\section*{Diffusion of an adatom that makes long jumps along a trough}

\subsection*{Question}

A hydrogen adatom moves along a trough of a Cu(110) surface. The trough is modelled as an infinite row of equivalent adsorption sites at $x=ja$, where $j$ is an integer and $a$ is the site spacing. The following premises hold.

\begin{enumerate}
\item The motion is classical: the adatom sits at a definite site between jumps, and the probabilities of alternative jumps add. Tunnelling is excluded from the model.
\item Jumps start at random with total rate $G$, which counts jumps to the left and to the right together. The starts form a Poisson process, and a jump takes no time.
\item A jump goes left or right with probability $\frac12$ each. When the adatom reaches a site during a jump, it stops there with probability $1-p$ and flies on to the next site in the same direction with probability $p$, where $0\le p<1$.
\item The decisions to stop or fly on, the directions and the starting times are independent of each other. The adatom does not interact with other adatoms.
\end{enumerate}

With $x(t)$ the displacement after time $t$, the diffusion coefficient in one dimension is defined by
\begin{equation}
D=\lim_{t\to\infty}\frac{\langle x^2(t)\rangle}{2t}.
\label{def}
\end{equation}

Show that
\begin{equation}
D=\frac{Ga^2}{2}\,\frac{1+p}{(1-p)^2},
\label{goal}
\end{equation}
confirm the result from the decay of a density wave, show how $p$ can be found from two decay rates, and evaluate $D$ for a model trough.

\subsection*{Part 1. Distribution of jump lengths (2 marks)}

Let a jump span $n$ sites, with $n=1,2,3,\dots$ To end at the $n$th site, the adatom must fly on at each of the first $n-1$ sites and stop at the next one. These decisions are independent, so their probabilities multiply:
\begin{equation}
P_n=(1-p)\,p^{\,n-1}.
\label{Pn}
\end{equation}
For $p=0$ the convention $p^0=1$ applies, and every jump then has length $a$. The geometric series gives
\begin{equation}
\sum_{n=1}^{\infty}P_n=(1-p)\,\frac{1}{1-p}=1,
\end{equation}
so the distribution is normalised. The rate of jumps from a given site to the site $n$ places to its right is $GP_n/2$, and the rate to the site $n$ places to its left is the same.

\subsection*{Part 2. Mean and mean square of the jump length (4 marks)}

A power series may be differentiated term by term inside its interval of convergence. For $0\le p<1$, start from
\begin{equation}
\sum_{n=0}^{\infty}p^n=\frac{1}{1-p}.
\end{equation}
One differentiation with respect to $p$ gives
\begin{equation}
\sum_{n=1}^{\infty}n\,p^{\,n-1}=\frac{1}{(1-p)^2}.
\label{first}
\end{equation}
Multiplication by $1-p$ yields the mean length in units of $a$,
\begin{equation}
\langle n\rangle=\frac{1}{1-p}.
\label{mean}
\end{equation}
For the mean square, multiply \eqref{first} by $p$ and differentiate again:
\begin{align}
\sum_{n=1}^{\infty}n^2p^{\,n-1}
&=\frac{d}{dp}\,\frac{p}{(1-p)^2}\nonumber\\
&=\frac{1}{(1-p)^2}+\frac{2p}{(1-p)^3}\nonumber\\
&=\frac{1+p}{(1-p)^3}.
\end{align}
Multiplication by $1-p$ gives
\begin{equation}
\langle n^2\rangle=\frac{1+p}{(1-p)^2}.
\label{square}
\end{equation}
The variance follows from \eqref{mean} and \eqref{square}:
\begin{equation}
\langle n^2\rangle-\langle n\rangle^2=\frac{p}{(1-p)^2}.
\end{equation}
Putting $\langle n\rangle^2$ in place of $\langle n^2\rangle$ would therefore lose a factor $1+p$.

\subsection*{Part 3. Mean square displacement (5 marks)}

Suppose first that exactly $N$ jumps have taken place. Let $s_i=\pm1$ be the direction of jump $i$ and $n_i$ its length in units of $a$. The displacement is
\begin{equation}
x_N=a\sum_{i=1}^{N}s_in_i .
\end{equation}
Its square contains diagonal and mixed terms:
\begin{equation}
\langle x_N^2\rangle
=a^2\sum_{i=1}^{N}\langle s_i^2n_i^2\rangle
+a^2\sum_{i\ne j}\langle s_in_is_jn_j\rangle .
\end{equation}
In the diagonal terms $s_i^2=1$. In the mixed terms all four factors are independent, hence
\begin{equation}
\langle s_in_is_jn_j\rangle
=\langle s_i\rangle\langle n_i\rangle\langle s_j\rangle\langle n_j\rangle=0,
\end{equation}
because left and right are equally probable and $\langle n\rangle$ is finite. It remains that
\begin{equation}
\langle x_N^2\rangle=N a^2\langle n^2\rangle .
\label{fixedN}
\end{equation}

The number of jumps in time $t$ obeys the Poisson law
\begin{equation}
Q_N(t)=e^{-Gt}\,\frac{(Gt)^N}{N!}.
\label{poisson}
\end{equation}
Its mean is
\begin{equation}
\langle N\rangle=e^{-Gt}\sum_{N=1}^{\infty}\frac{(Gt)^N}{(N-1)!}
=e^{-Gt}\,Gt\,e^{Gt}=Gt .
\end{equation}
The jump lengths and directions do not depend on the starting times, so \eqref{fixedN} may be averaged over $N$ with the weights \eqref{poisson}:
\begin{equation}
\langle x^2(t)\rangle=Gt\,a^2\langle n^2\rangle
=G a^2t\,\frac{1+p}{(1-p)^2}.
\label{msd}
\end{equation}
Division by $2t$, as definition \eqref{def} demands, gives \eqref{goal}. Since \eqref{msd} is proportional to $t$ for every $t>0$, the quotient in \eqref{def} has its limiting value at all times.

For $p=0$ the result becomes $D_1=Ga^2/2$, the value for jumps between neighbouring sites. At equal total rate $G$ the enhancement is
\begin{equation}
\frac{D}{D_1}=\frac{1+p}{(1-p)^2}\ge 1 ,
\label{enh}
\end{equation}
where the inequality follows from $1+p\ge1$ and $0<(1-p)^2\le1$. If the rate is counted for one direction, $G_{\rightarrow}=G/2$, the same diffusion coefficient reads $D=G_{\rightarrow}a^2\langle n^2\rangle$.

The share of the long jumps in the diffusion also follows. Jumps with $n=1$ contribute $P_1=1-p$ to the sum $\langle n^2\rangle$. Jumps with $n\ge2$ therefore supply the fraction
\begin{equation}
f=1-\frac{1-p}{\langle n^2\rangle}=1-\frac{(1-p)^3}{1+p}
\label{share}
\end{equation}
of the mean square displacement, while their fraction among all jumps is $1-P_1=p$.

\subsection*{Part 4. Confirmation from the decay of a density wave (5 marks)}

Consider many independent adatoms whose mean occupation at time zero is
\begin{equation}
c_j(0)=c_0+b\cos(kja),\qquad |b|\le c_0 .
\end{equation}
An adatom found at site $j$ at time $t$ with displacement $x$ started at position $ja-x$. The mean occupation is thus
\begin{equation}
c_j(t)=c_0+b\,\langle\cos(kja-kx)\rangle
=c_0+b\cos(kja)\,\langle\cos kx\rangle ,
\label{wave}
\end{equation}
since $\langle\sin kx\rangle=0$ by the symmetry between left and right. For the same reason $\langle\cos kx\rangle=\langle e^{ikx}\rangle$.

With $\theta=ka$, a single jump has the average phase factor
\begin{equation}
\lambda=\sum_{n=1}^{\infty}P_n\,\frac{e^{in\theta}+e^{-in\theta}}{2}
=\sum_{n=1}^{\infty}P_n\cos n\theta .
\end{equation}
The phase factors of independent jumps multiply, so $N$ jumps give $\lambda^N$. The average over the Poisson law \eqref{poisson} is
\begin{equation}
\langle e^{ikx}\rangle
=e^{-Gt}\sum_{N=0}^{\infty}\frac{(Gt\lambda)^N}{N!}
=e^{-\gamma(k)t},
\qquad \gamma(k)=G(1-\lambda).
\label{decay}
\end{equation}

To evaluate $\lambda$, sum the geometric series with ratio $pe^{i\theta}$, whose modulus $p$ is less than 1:
\begin{equation}
\sum_{n=1}^{\infty}(1-p)p^{\,n-1}e^{in\theta}
=\frac{(1-p)e^{i\theta}}{1-pe^{i\theta}}
=\frac{(1-p)(e^{i\theta}-p)}{1-2p\cos\theta+p^2}.
\end{equation}
In the last step numerator and denominator were multiplied by $1-pe^{-i\theta}$. The real part is
\begin{equation}
\lambda=\frac{(1-p)(\cos\theta-p)}{1-2p\cos\theta+p^2}.
\end{equation}
Bring $1-\lambda$ to the common denominator. Its numerator is
\begin{equation}
1-2p\cos\theta+p^2-(1-p)\cos\theta+p(1-p)
=(1+p)(1-\cos\theta).
\end{equation}
The decay rate of the density wave is therefore
\begin{equation}
\gamma(k)=G\,\frac{(1+p)(1-\cos ka)}{1-2p\cos ka+p^2}.
\label{gamma}
\end{equation}

Fick's diffusion equation $\partial c/\partial t=D\,\partial^2c/\partial x^2$ makes the same wave decay at the rate $Dk^2$. The two descriptions must agree for long waves, that is, for $k\to0$. With $(1-\cos\theta)/\theta^2\to\frac12$ and $1-2p\cos\theta+p^2\to(1-p)^2$, equation \eqref{gamma} gives
\begin{equation}
\lim_{k\to0}\frac{\gamma(k)}{k^2}
=\frac{Ga^2}{2}\,\frac{1+p}{(1-p)^2}=D .
\end{equation}
This agrees with the value obtained from the mean square displacement.

The passage from \eqref{gamma} to Fick's law for $k\to0$ is shown in the figure, where $\gamma(k)$ is divided by $Dk^2$ for three assumed values of $p$; $G$ drops out of this ratio, and $a$ enters only through $ka$. All curves approach 1 for long waves. Towards shorter waves the jump model decays more slowly than Fick's law predicts, and the departure sets in at smaller $k$ when $p$ is larger.

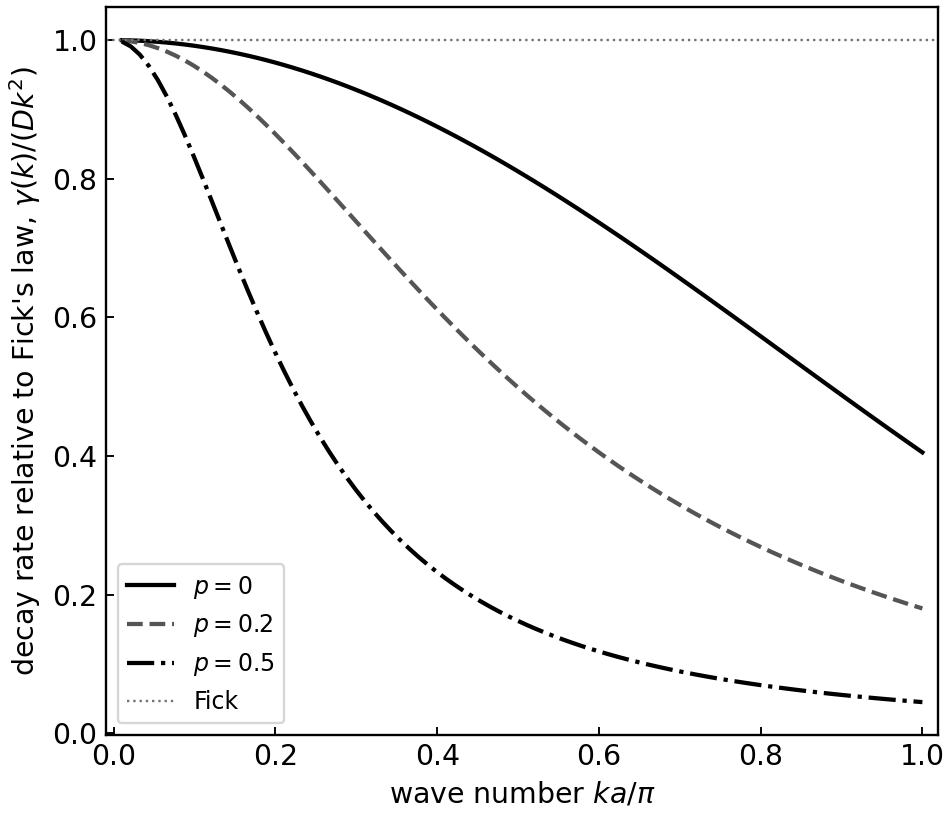

\subsection*{Part 5. Finding $p$ from two decay rates (2 marks)}

The diffusion coefficient alone fixes a combination of $G$ and $p$, not each of them. A second relation comes from the shortest wave on the row, $k=\pi/a$, whose sign alternates from site to site. Putting $\cos ka=-1$ in \eqref{gamma} gives
\begin{equation}
\gamma_{\pi}=\frac{2G(1+p)}{(1+p)^2}=\frac{2G}{1+p}.
\label{edge}
\end{equation}
At fixed $G$ this rate falls as $p$ grows, whereas $D$ rises. The reason is that a jump over an even number of sites joins sites of equal sign and leaves the alternating wave unchanged.

Equations \eqref{goal} and \eqref{edge} give
\begin{equation}
\frac{4D}{a^2\gamma_{\pi}}=\left(\frac{1+p}{1-p}\right)^2 .
\end{equation}
Both $1+p$ and $1-p$ are positive, so the positive root is taken:
\begin{equation}
r=\frac{2}{a}\sqrt{\frac{D}{\gamma_{\pi}}}=\frac{1+p}{1-p},
\qquad
p=\frac{r-1}{r+1}.
\label{pfromr}
\end{equation}
The total rate then follows as $G=\gamma_{\pi}(1+p)/2$.

\subsection*{Part 6. Numerical illustration (2 marks)}

The temperature is 300 K. The model trough has an assumed site spacing $a$ of 0.25 nm and an assumed continuation probability $p$ of 0.2. In the classical regime the total start rate is taken to follow the Arrhenius law
\begin{equation}
G=\nu_0\exp\left(-\frac{E}{k_{\mathrm B}T}\right),
\end{equation}
with an assumed prefactor $\nu_0$ of 10 ps$^{-1}$ and an assumed activation energy $E$ of 0.2 eV. The results below are those of this model.

The start rate is $G=$ 4.37 ns$^{-1}$. Equation \eqref{enh} gives the enhancement factor 1.875. Jumps between neighbouring sites at the same total rate would give $D_1=$ 0.136 nm$^2$ ns$^{-1}$; with the long jumps included,
\begin{equation}
D=D_1\,\frac{1+p}{(1-p)^2}
\end{equation}
amounts to 0.256 nm$^2$ ns$^{-1}$.

In 1 ns the adatom starts 4.37 jumps on average, and its root mean square displacement $\sqrt{2Dt}$ is 0.715 nm. By \eqref{share}, jumps over two or more sites make up a fraction 0.2 of all jumps and supply a fraction 0.573 of the mean square displacement.

The alternating density wave decays at $\gamma_{\pi}=$ 7.28 ns$^{-1}$. With this rate and the value of $D$, equation \eqref{pfromr} gives $r=$ 1.50 and returns $p=$ 0.200, the probability that was put in.